\section*{Read-disturb voltage of a subthreshold SRAM cell}

During a read, the bitline, wordline and opposite node of a bulk cell are held at $V_{DD}$ = 0.30~V, at 300~K. The low node joins the drain of the driver $D$, whose source is grounded, to the source of the access transistor $A$. Find its voltage $\delta V$.

Voltages are referred to the grounded bulk. Both n-channel transistors are in weak inversion, with equal lengths, current constants $K$ and slope factors $n$. All other currents into the node are omitted. From drain to source,
\begin{equation}
I = K W e^{(V_G-V_{th})/(n v_T)}\left(e^{-V_S/v_T}-e^{-V_D/v_T}\right),\qquad v_T=\frac{k_BT}{q}.
\label{eq:current}
\end{equation}

The model cell has an assumed slope factor of 1.5, an assumed width ratio $w=W_D/W_A$ of 4 and an assumed access threshold of 0.45~V. The driver threshold is higher by $\Delta=n v_T\ln 2$, which is 26.9~mV.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong.} Both gates are at $V_{DD}$, so the gate exponentials cancel and the widths alone set the balance. With $x=e^{-\delta V/v_T}$ and $s=e^{-V_{DD}/v_T}$,
\begin{equation}
w(1-x)=x-s .
\label{eq:wrong}
\end{equation}
Hence
\begin{equation}
\delta V_{\text{wrong}}=v_T\ln\frac{1+w}{w+s},
\end{equation}
which gives 5.77~mV.

\subsection*{The symptom}

\textbf{Predict:} if the driver threshold rises, which way must $\delta V$ move?

Upwards. The driver then sinks less current at a given $\delta V$, and the balance returns at a higher node voltage, where the driver current is larger and the access current smaller. The attempted answer does not contain $\Delta$, so it cannot move.

Now put $\delta V_{\text{wrong}}$ into Eq.~\eqref{eq:current} with the two actual thresholds. The ratio $I_A/I_D$ comes out as 2, whereas a steady node requires 1.

\subsection*{The faulty line}

\textbf{Predict:} which factor is missing from Eq.~\eqref{eq:wrong}?

Equal gate voltages cancel, but unequal thresholds do not. The coefficient of $(1-x)$ must be the ratio of the full current prefactors:
\begin{equation}
r=\frac{W_D}{W_A}\,e^{-(V_{th,D}-V_{th,A})/(n v_T)}=w\,e^{-\Delta/(n v_T)} .
\label{eq:r}
\end{equation}
Since $e^{-\Delta/(n v_T)}=1/2$, this cell has $r$ = 2.

\subsection*{The mended derivation}

Equating the driver and access currents gives
\begin{equation}
r(1-x)=x-s .
\end{equation}

\textbf{Predict:} solve for $x$ before reading on.

Collecting the terms in $x$ gives
\begin{equation}
x=\frac{r+s}{1+r},
\end{equation}
and $\delta V=-v_T\ln x$ becomes
\begin{equation}
\delta V=v_T\ln\frac{1+r}{r+e^{-V_{DD}/v_T}} .
\label{eq:right}
\end{equation}
The low node therefore rises to 10.5~mV.

\textbf{Predict:} what remains when $V_{DD}/v_T\to\infty$ at fixed $r$?

The exponential vanishes, leaving
\begin{equation}
\delta V\to v_T\ln\left(1+\frac1r\right).
\end{equation}
At fixed $r$ this limit contains neither $V_{DD}$ nor $n$.

\subsection*{The size of the error}

Subtracting the two answers gives
\begin{equation}
\delta V-\delta V_{\text{wrong}}=v_T\ln\frac{(1+r)(w+s)}{(1+w)(r+s)} .
\end{equation}
For this model cell the width ratio understates the disturb voltage by 4.71~mV, which is 45.0\% of the correct value.

The two curves cross only where the thresholds are equal; as the driver threshold rises, the correct $\delta V$ climbs while $\delta V_{\text{wrong}}$ stays flat. Both are plotted against the threshold difference $V_{th,D}-V_{th,A}$, with $w$ = 4, $n$ = 1.5, $V_{DD}$ = 0.30~V and a temperature of 300~K held fixed. At the vertical line, which marks this cell, the gap between the curves is the error just found.

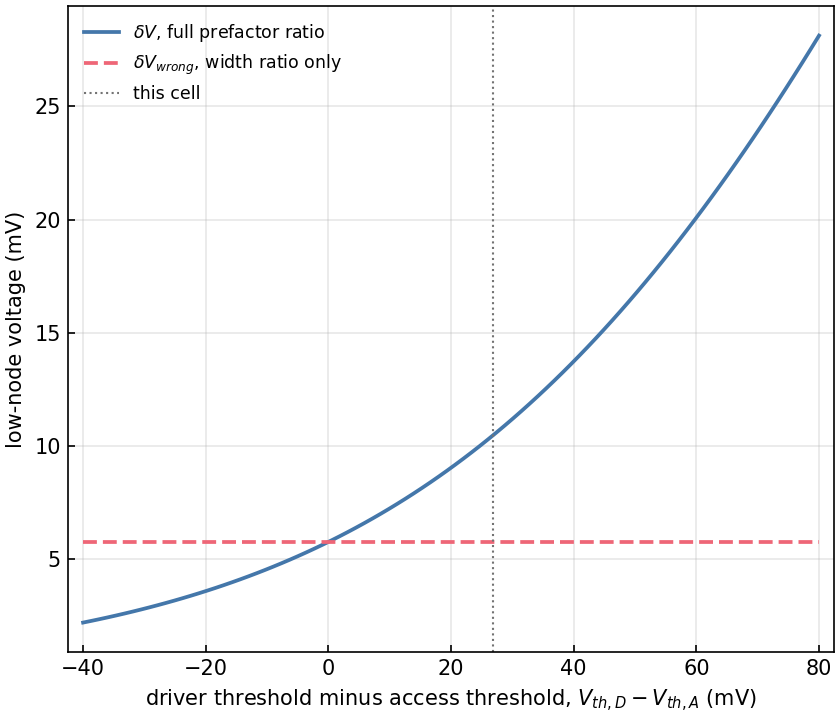

